# Gain saturation and output saturation power of a travelling-wave amplifier

A semiconductor gain section on a silicon waveguide amplifies a signal in a single pass from $z=0$ to $z=L$. The model rests on these premises:

- The signal has constant power, and the carriers are in steady state.
- The end faces do not reflect, and the waveguide has no internal loss.
- Spontaneous emission adds no power to the guided mode.
- The pump is uniform along $z$, carriers do not diffuse along $z$, and their density is uniform over the active cross-section.

$P(z)$ is the guided power, $P_\text{in}=P(0)$ and $P_\text{out}=P(L)$. The gain is the power ratio $G=P_\text{out}/P_\text{in}$, and $G_0$ is its limit for vanishing input power. A ratio $r$ corresponds to $10\log_{10}r$ decibels. The label "3 dB compression" denotes the condition $G=G_0/2$, a factor of two, which is 3.010 dB. The symbol $\ln$ is the natural logarithm.

## Problem 1: From carrier balance to saturable gain

The modal gain $g$, defined by $dP/dz=gP$, depends linearly on the carrier density $N$:

$$g=\Gamma a\,(N-N_t).$$

Here $\Gamma$ is the confinement factor, $a$ the differential gain and $N_t$ the transparency density. The pump supplies $R$ carriers per volume and time, and carriers recombine with lifetime $\tau$. The active cross-section has area $A$, and the photon energy is $h\nu$. Find $g$ as a function of $P$.

Then evaluate the power scale that appears, for a model amplifier with these assumed parameters: wavelength 1550 nm, active width 2000 nm, active thickness 100 nm, $\Gamma=$ 0.1, $a=$ 2 × 10⁻¹⁶ cm² and $\tau=$ 1 ns.

### Solution

Over a length $dz$ the signal gains the power $gP\,dz$, which is $gP\,dz/(h\nu)$ photons per unit time. Each added photon removes one carrier from the volume $A\,dz$. The steady-state balance per volume is therefore

$$0=R-\frac{N}{\tau}-\frac{gP}{h\nu A}.$$

Multiply by $\tau$ and subtract $N_t$ on both sides of the resulting expression for $N$:

$$N-N_t=(R\tau-N_t)-\frac{\tau gP}{h\nu A}.$$

Multiplication by $\Gamma a$ turns the left side into $g$. With

$$g_0=\Gamma a\,(R\tau-N_t),\qquad P_s=\frac{h\nu A}{\Gamma a\tau},$$

the balance reads $g=g_0-gP/P_s$, so that

$$g=\frac{g_0}{1+P/P_s}.$$

The saturation power $P_s$ is the local power at which the gain coefficient has fallen to half of $g_0$. With $\nu=c/\lambda$, the assumed parameters give $P_s=$ 12.8 mW.

## Problem 2: Integrating along the amplifier

Take $g_0>0$. Integrate

$$\frac{dP}{dz}=\frac{g_0P}{1+P/P_s}$$

over the length $L$, and express the result through $G$, $G_0$ and $P_\text{out}$. How much power can the amplifier add to the signal?

### Solution

Separate the variables:

$$\left(\frac1P+\frac1{P_s}\right)dP=g_0\,dz.$$

Integration from the input to the output gives

$$\ln\frac{P_\text{out}}{P_\text{in}}+\frac{P_\text{out}-P_\text{in}}{P_s}=g_0L.$$

For vanishing input at fixed $L$, the growth rate is at most $g_0P$, so $P_\text{out}\le P_\text{in}e^{g_0L}$ vanishes too. The second term then drops out, which identifies $G_0=e^{g_0L}$. Hence

$$P_\text{out}-P_\text{in}=P_s\ln\frac{G_0}{G}.$$

This is the energy account of the amplifier: the added power is $P_s$ times the logarithm of the gain compression. Since $P_\text{in}=P_\text{out}/G$, the left side equals $P_\text{out}(G-1)/G$. Solving for $G$ gives

$$G=G_0\exp\left(-\frac{G-1}{G}\,\frac{P_\text{out}}{P_s}\right).$$

The power grows along $z$ because $g>0$, so $G>1$. The added power therefore stays below $P_s\ln G_0=P_sg_0L$. The differential equation gives the same bound locally, because $g_0P/(1+P/P_s)<g_0P_s$.

## Problem 3: How gain and output respond to the input

The gain relation contains $G$ on both sides. Use the scaled powers $x=P_\text{in}/P_s$ and $y=P_\text{out}/P_s$.

1. Show that each input power gives one gain, and that the gain falls steadily from $G_0$ towards 1 as the input rises.
2. Solve for the output power explicitly.
3. Find the slope $\sigma=d\ln P_\text{out}/d\ln P_\text{in}$, which is the output change in decibels per decibel of a small, slow input change.

### Solution

**Part 1.** With $y=Gx$, the integrated equation becomes

$$\ln G+x(G-1)=\ln G_0.$$

For fixed $x>0$ the left side increases with $G$. It is zero at $G=1$ and grows without bound, so one value $G>1$ satisfies the equation. Differentiating with respect to $x$ gives

$$\frac{dG}{dx}=-\frac{G(G-1)}{1+Gx}<0.$$

The gain starts at $G_0$ for $x\to0$. Since $\ln G>0$, the equation also implies $G-1<\ln G_0/x$, so $G\to1$ for $x\to\infty$.

**Part 2.** In terms of $y$ the equation is $\ln y+y=\ln(G_0x)+x$. Exponentiation gives $ye^y=G_0xe^x$. The principal branch $W$ of the Lambert function, defined by $W(u)e^{W(u)}=u$, then yields

$$P_\text{out}=P_s\,W\!\left(G_0\,\frac{P_\text{in}}{P_s}\,e^{P_\text{in}/P_s}\right).$$

**Part 3.** Differentiating $\ln y+y=\ln(G_0x)+x$ gives $(1+y)\,d\ln y=(1+x)\,d\ln x$, and therefore

$$\sigma=\frac{1+P_\text{in}/P_s}{1+P_\text{out}/P_s}.$$

The slope is below 1 because $P_\text{out}>P_\text{in}$. By Problem 1 it also equals $g(L)/g(0)$, the ratio of the local gain coefficients at the output and input ends. 

## Problem 4: The output saturation power

Find the output power $P_{3}$ at which $G=G_0/2$, and the condition on $G_0$ for this point to exist. Give the matching input power and the limit for large $G_0$.

### Solution

By Problem 3 the gain runs continuously and monotonically from $G_0$ down towards 1, without reaching 1 at finite input. It passes $G_0/2$ once if $G_0/2>1$, and does not reach it if $G_0\le2$. The condition is $G_0>2$.

At this point the energy account of Problem 2 gives an added power of

$$P_\text{out}-P_\text{in}=P_s\ln2,$$

whatever the value of $G_0$. The input is $P_\text{in}=2P_\text{out}/G_0$, so the left side is $P_\text{out}(1-2/G_0)$. Therefore

$$P_{3}=\frac{G_0\ln2}{G_0-2}\,P_s,\qquad P_{\text{in},3}=\frac{2\ln2}{G_0-2}\,P_s.$$

For $G_0\to\infty$ the output saturation power tends to $P_s\ln2$, which is 0.693 $P_s$. At finite $G_0$ it is larger, because the output contains the input power as well as the added power $P_s\ln2$.

| $G_0$ (dB) | $P_3/P_s$ | $P_{\text{in},3}/P_s$ |
|---|---|---|
| 6 | 1.39 | 0.700 |
| 10 | 0.866 | 0.173 |
| 20 | 0.707 | 0.0141 |
| 30 | 0.695 | 0.00139 |

In each row the two scaled powers differ by $\ln2$. Raising $G_0$ at fixed $P_s$ lowers both of them.

At equal $P_\text{out}/P_s$, an amplifier with a larger unsaturated gain is compressed more, as the curves of $G/G_0$ in decibels show for $G_0$ fixed at 6, 10 and 20 dB. Their crossings with the line $G=G_0/2$ mark $P_3/P_s$ and move down towards $\ln2$ as $G_0$ rises.

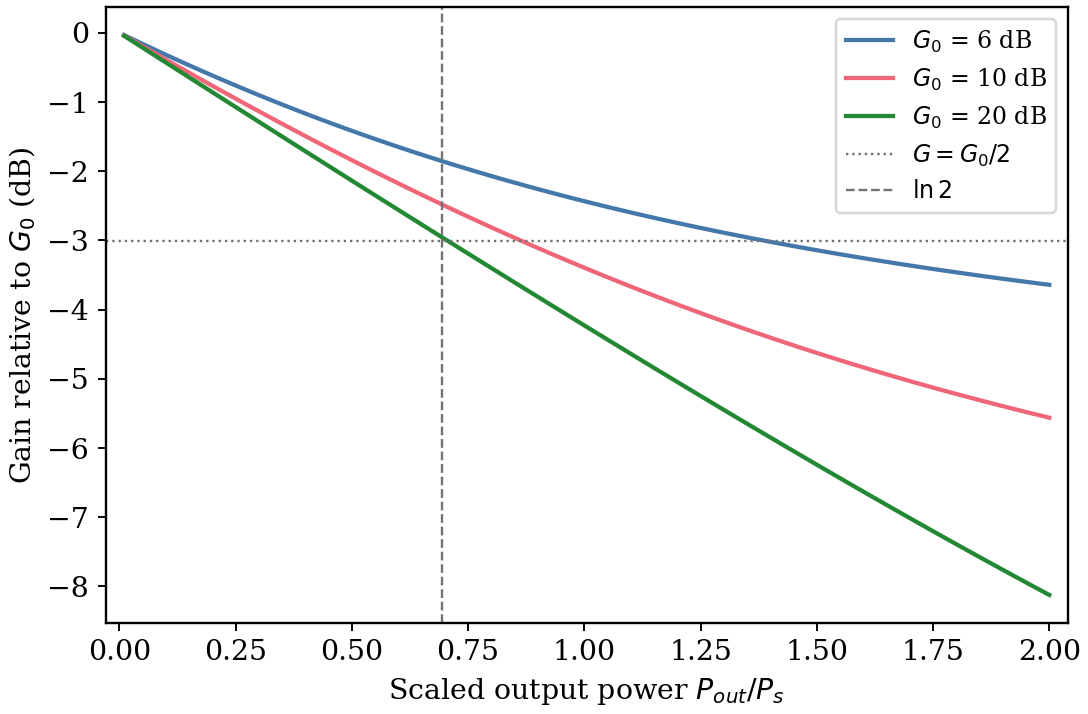

## Problem 5: Restoring a signal after a switch mesh

A signal leaves a switch mesh with 0.1 mW and enters the model amplifier of Problem 1. The mesh has an assumed loss of 15 dB. The transitions into and out of the gain section are taken as lossless. The amplifier must restore the power that the signal had before the mesh.

1. What unsaturated gain $G_0$ is needed? What gain coefficient $g_0$ does this require for an assumed length of 1 mm?
2. What output results if $G_0$ is merely set equal to the mesh loss?
3. For the amplifier of part 1, where does 3 dB compression lie, and how does the output follow small changes of the input?

### Solution

**Part 1.** The required actual gain equals the mesh loss as a power ratio, $G=$ 31.6. The target output is $P_\text{out}=GP_\text{in}=$ 3.16 mW. Problem 2 gives

$$G_0=G\exp\left(\frac{P_\text{out}-P_\text{in}}{P_s}\right).$$

The result is $G_0=$ 40.2, or 16.0 dB. The signal compresses the gain by 1.04 dB, and the unsaturated gain must exceed the mesh loss by this amount. From $g_0=\ln G_0/L$ the required coefficient is 36.9 cm⁻¹.

**Part 2.** Insert $G_0=$ 31.6 into the explicit solution of Problem 3. The output is 2.60 mW, which misses the target by 0.848 dB. This shortfall is smaller than the compression found in part 1, because the weaker output also saturates the amplifier less.

**Part 3.** With the $G_0$ of part 1, the output saturation power is

$$P_3=\frac{G_0\ln2}{G_0-2}P_s,$$

which gives 9.35 mW. The restored signal lies below this level by 4.71 dB. The corresponding input power is 0.466 mW, so the input could rise by 6.68 dB before the gain falls to half of $G_0$. The input margin is the larger of the two, because the gain drops on the way and the output rises by less than the input.

At the operating point the slope is $\sigma=$ 0.808. A small, slow input change of 1 dB therefore appears at the output as a change of about 0.808 dB.

## Problem 6: Choosing the saturation power for a compression limit

The same signal must be restored with a gain compression of 0.5 dB. Find the required $P_s$, the new $G_0$ and the new output saturation power. The change in $P_s$ is made by lowering $\Gamma$, while $A$, $a$, $\tau$, $N_t$, the pump rate $R$ and the wavelength stay fixed. By what factor must the amplifier be longer?

### Solution

Let $k=G_0/G$ be the compression as a power ratio. The energy account gives

$$P_s=\frac{P_\text{out}-P_\text{in}}{\ln k}.$$

The required saturation power is 26.6 mW, which is 2.08 times the value of Problem 1. The unsaturated gain becomes $G_0=kG=$ 35.5, or 15.5 dB. The formula of Problem 4 then gives an output saturation power of 19.5 mW.

By Problem 1, $P_s\propto1/\Gamma$ and $g_0\propto\Gamma$ under the stated conditions. Raising $P_s$ by a factor $r$ therefore lowers $g_0$ by the same factor. Since $L=\ln G_0/g_0$, the length changes by the factor

$$\frac{L_\text{new}}{L_\text{old}}=r\,\frac{\ln G_{0,\text{new}}}{\ln G_{0,\text{old}}},$$

which is 2.01. The total carrier supply $RAL$ grows by this same factor. The lower compression is thus paid for with a longer gain section and a proportionally larger pump supply.